\section*{Bending-limited etch depth beneath a clamped platinum strip}

In metal-assisted etching, a catalyst strip that is clamped at both ends has to bend in order to follow the receding etch front. Let the strip have free length $l$, thickness $t$, Young's modulus $E$ and Poisson's ratio $\nu$, and let van der Waals attraction with Hamaker constant $A_H$ pull it across a maintained gap $h$. Under the premises listed below, the etch depth at the midpoint cannot exceed
\begin{equation}\label{eq:main}
d=\frac{A_H\,l^4\,(1-\nu^2)}{192\,\pi\,E\,t^3h^3},
\end{equation}
and a front that has come to rest has this midpoint depth.

\subsection*{Problem}

A platinum strip with $l=2000$ nm and $t=50$ nm lies parallel to a flat silicon surface, separated from it by a film of etchant. Take an assumed gap $h=3$ nm and an assumed Hamaker constant $A_H=1.0 \times 10^{-19}$ J across the film. The compiled room-temperature elastic constants of platinum (listed by Blaschke) are $C_{11}=346.7$ GPa, $C_{12}=250.7$ GPa and $C_{44}=76.5$ GPa. A softer reference strip of equal size has the same $h$ and $A_H$ and the assumed constants $E_{\mathrm r}=80$ GPa and $\nu_{\mathrm r}=0.4$. The premises are:

\begin{enumerate}
\item The strip is a thin ($t\ll l$), isotropic, linearly elastic plate, initially flat and free of tension. Its ends are fixed in position and slope. It bends cylindrically, with no strain along its width (the wide-strip limit).
\item The deflection is small compared with $t$, and the tension caused by stretching is omitted, except in part (d).
\item The attraction is the nonretarded one between parallel half-spaces, applied locally, with $h\ll t$.
\item The film maintains the gap by a reaction pressure $q\ge0$: it can push on the strip but cannot pull. Silicon is removed where $q>0$, and the front rests where $q=0$. The strip is in mechanical equilibrium at each instant.
\item The platinum is a texture-free polycrystal with grains small compared with $t$ and with the bulk elastic constants. Its shear modulus is taken as the mean of the Voigt and Reuss averages.
\end{enumerate}

Find (a) the limiting depth for the platinum strip, (b) its ratio to that of the reference strip, (c) the length, or alternatively the thickness, at which platinum reaches the reference depth, and (d) the leading correction from stretching.

\subsection*{Answers}

The values belong to the model with the assumed parameters above.

(a) The platinum strip follows the front to $d=3.74$ nm.

(b) The reference strip reaches $d_{\mathrm r}=8.25$ nm, so $d/d_{\mathrm r}=0.454$.

(c) Platinum reaches $d_{\mathrm r}$ if it is lengthened to $2437$ nm or thinned to $38.4$ nm.

(d) Stretching lowers the depth by the fraction $(128/175)(d/t)^2$ to leading order, which is $0.41$\,\% for platinum and $2.0$\,\% for the reference strip.

\subsection*{Solution}

\paragraph{Load.}
The van der Waals energy per unit area is $W=-A_H/(12\pi h^2)$. The attractive pressure is therefore
\begin{equation}\label{eq:p}
p=\frac{\mathrm dW}{\mathrm dh}=\frac{A_H}{6\pi h^3}.
\end{equation}
Because the gap is maintained, $p$ is uniform, and the local etch depth equals the deflection $w(x)$ of the strip. Here $x$ runs from $0$ to $l$ along the strip and $y$ runs across its width. Both $w$ and the distance $z$ from the midplane are positive toward the silicon.

\paragraph{Bending equation.}
In a thin plate the bending strain is $\varepsilon_{xx}=-zw''$, where primes denote derivatives with respect to $x$, and $\sigma_{zz}=0$. With $\varepsilon_{yy}=0$, Hooke's law gives $\sigma_{yy}=\nu\sigma_{xx}$, and hence
\begin{equation}\label{eq:M}
\sigma_{xx}=M\varepsilon_{xx},\qquad M=\frac{E}{1-\nu^2}.
\end{equation}
Integrating the energy density $M\varepsilon_{xx}^2/2$ over $-t/2\le z\le t/2$ gives the bending energy $D(w'')^2/2$ per unit area, with $D=Mt^3/12$. The potential energy per unit width under the net load $p-q$ is
\begin{equation}
U=\int_0^l\left[\frac{D}{2}(w'')^2-(p-q)\,w\right]\mathrm dx .
\end{equation}
Making $U$ stationary with respect to $w$ at fixed load yields
\begin{equation}\label{eq:beam}
Dw''''=p-q,\qquad w=w'=0\quad\text{at }x=0\text{ and }x=l .
\end{equation}
At the start $w=0$, and the film carries the whole attraction, $q=p$. As the front recedes, the bent strip takes up load.

\paragraph{Upper bound on the depth.}
Let $g(x)$ be the deflection caused by a unit line load at the midpoint:
\begin{equation}\label{eq:g}
g(x)=\frac{x^2(3l-4x)}{48D}\quad\text{for }0\le x\le\frac l2,\qquad g(l-x)=g(x).
\end{equation}
This function meets the clamping conditions and is cubic on each half. It is continuous at $l/2$ together with $g'$ and $g''$, while $Dg'''$ jumps there from $-1/2$ to $+1/2$. Thus $Dg''''=\delta(x-l/2)$. Multiplying Eq.~\eqref{eq:beam} by $g$ and integrating by parts four times gives
\begin{equation}\label{eq:recip}
w(l/2)=\int_0^l g\,(p-q)\,\mathrm dx .
\end{equation}
Since $g>0$ between the clamps and $q\ge0$,
\begin{equation}\label{eq:bound}
w(l/2)\le p\int_0^l g\,\mathrm dx=\frac{p\,l^4}{384D}=\frac{p\,l^4}{32Mt^3}=d .
\end{equation}
A front at rest has $q=0$ along the whole strip, so equality holds. Equation~\eqref{eq:beam} then has the solution
\begin{equation}\label{eq:profile}
w_0(x)=\frac{p\,x^2(l-x)^2}{24D}=16\,d\,\frac{x^2(l-x)^2}{l^4}.
\end{equation}
Inserting Eqs.~\eqref{eq:p} and \eqref{eq:M} into Eq.~\eqref{eq:bound} proves Eq.~\eqref{eq:main}.

\paragraph{(a) Platinum strip.}
For cubic crystallites the bulk modulus and the Voigt and Reuss shear moduli are
\begin{align}
B&=\frac{C_{11}+2C_{12}}{3}=282.7\ \mathrm{GPa},\\
G_V&=\frac{C_{11}-C_{12}+3C_{44}}{5}=65.10\ \mathrm{GPa},\\
G_R&=\frac{5(C_{11}-C_{12})\,C_{44}}{4C_{44}+3(C_{11}-C_{12})}=61.82\ \mathrm{GPa}.
\end{align}
With $G=(G_V+G_R)/2=63.46$ GPa, the isotropic relations give
\begin{equation}
E=\frac{9BG}{3B+G}=177.1\ \mathrm{GPa},\qquad
\nu=\frac{3B-2G}{2(3B+G)}=0.3956,
\end{equation}
so that $M=210.0$ GPa. The pressure is
\begin{equation}
p=\frac{1.0 \times 10^{-19}\ \mathrm J}{6\pi\,(3\ \mathrm{nm})^3}=196.5\ \mathrm{kPa},
\end{equation}
and the limiting depth is
\begin{equation}
d=\frac{(196.5\ \mathrm{kPa})\,(2000\ \mathrm{nm})^4}{32\,(210.0\ \mathrm{GPa})\,(50\ \mathrm{nm})^3}=3.74\ \mathrm{nm}.
\end{equation}
Using $G_V$ or $G_R$ in place of $G$ gives $3.66$ nm or $3.83$ nm, respectively.

\paragraph{(b) Comparison at equal size.}
The reference strip has $M_{\mathrm r}=E_{\mathrm r}/(1-\nu_{\mathrm r}^2)=95.24$ GPa, for which Eq.~\eqref{eq:bound} gives $d_{\mathrm r}=8.25$ nm. The pressure and the dimensions cancel in the ratio:
\begin{equation}
\frac{d}{d_{\mathrm r}}=\frac{M_{\mathrm r}}{M}=\frac{95.24\ \mathrm{GPa}}{210.0\ \mathrm{GPa}}=0.454.
\end{equation}
The stiffer platinum strip thus stops at less than half the reference depth, whatever common values of $A_H$ and $h$ are chosen within the premises.

\paragraph{(c) Compensating for the higher modulus.}
At fixed pressure, equal depths require equal values of $l^4/(Mt^3)$. Changing one dimension at a time gives
\begin{align}
l_*&=l\left(\frac{M}{M_{\mathrm r}}\right)^{1/4}=2437\ \mathrm{nm},\\
t_*&=t\left(\frac{M_{\mathrm r}}{M}\right)^{1/3}=38.4\ \mathrm{nm}.
\end{align}

\paragraph{(d) Stretching.}
Between fixed clamps, the profile \eqref{eq:profile} lengthens the midplane by $\frac12\int_0^l(w_0')^2\,\mathrm dx$ to leading order in the slope. The resulting tension per unit width is
\begin{equation}
N=\frac{Mt}{2l}\int_0^l(w_0')^2\,\mathrm dx=\frac{256}{105}\,\frac{Mt\,d^2}{l^2}.
\end{equation}
The tension adds the load $Nw''$ to the right side of Eq.~\eqref{eq:beam}. To first order in $N$, Eq.~\eqref{eq:recip} then gives the change of the midpoint depth,
\begin{equation}
\Delta d=N\int_0^l g\,w_0''\,\mathrm dx=-\frac{Nl^2}{40D}\,d=-\frac{128}{175}\left(\frac dt\right)^2d .
\end{equation}
For platinum, $d/t=0.0749$ and the depth falls by $0.41$\,\%. For the reference strip, $d_{\mathrm r}/t=0.165$ and it falls by $2.0$\,\%. The lengthened platinum strip of part (c) has the same ratio of depth to thickness as the reference strip and hence the same correction. The thinned strip has $d_{\mathrm r}/t_*=0.215$, and its depth falls by $3.4$\,\%.

The plot below shows the limiting depth of both strips against the free length, with and without the leading stretching correction, at $t=50$ nm, $h=3$ nm and $A_H=1.0 \times 10^{-19}$ J. Without the correction both depths grow as $l^4$, and platinum needs $l_*=2437$ nm to reach the 8.25 nm that the reference strip reaches at $l=2000$ nm. Stretching barely shifts the platinum curve, but it visibly lowers the reference curve at the greatest lengths, where the depth is no longer small compared with $t$.

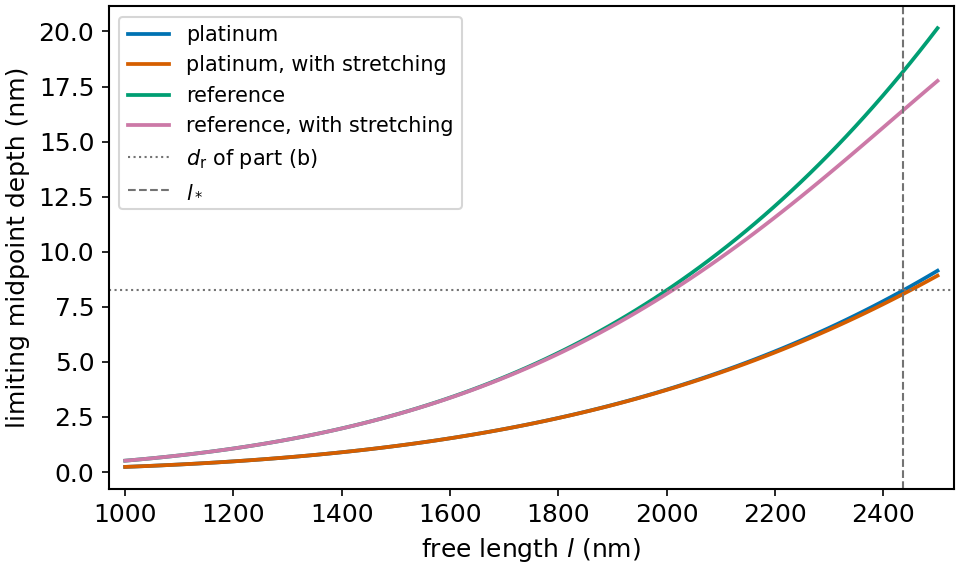

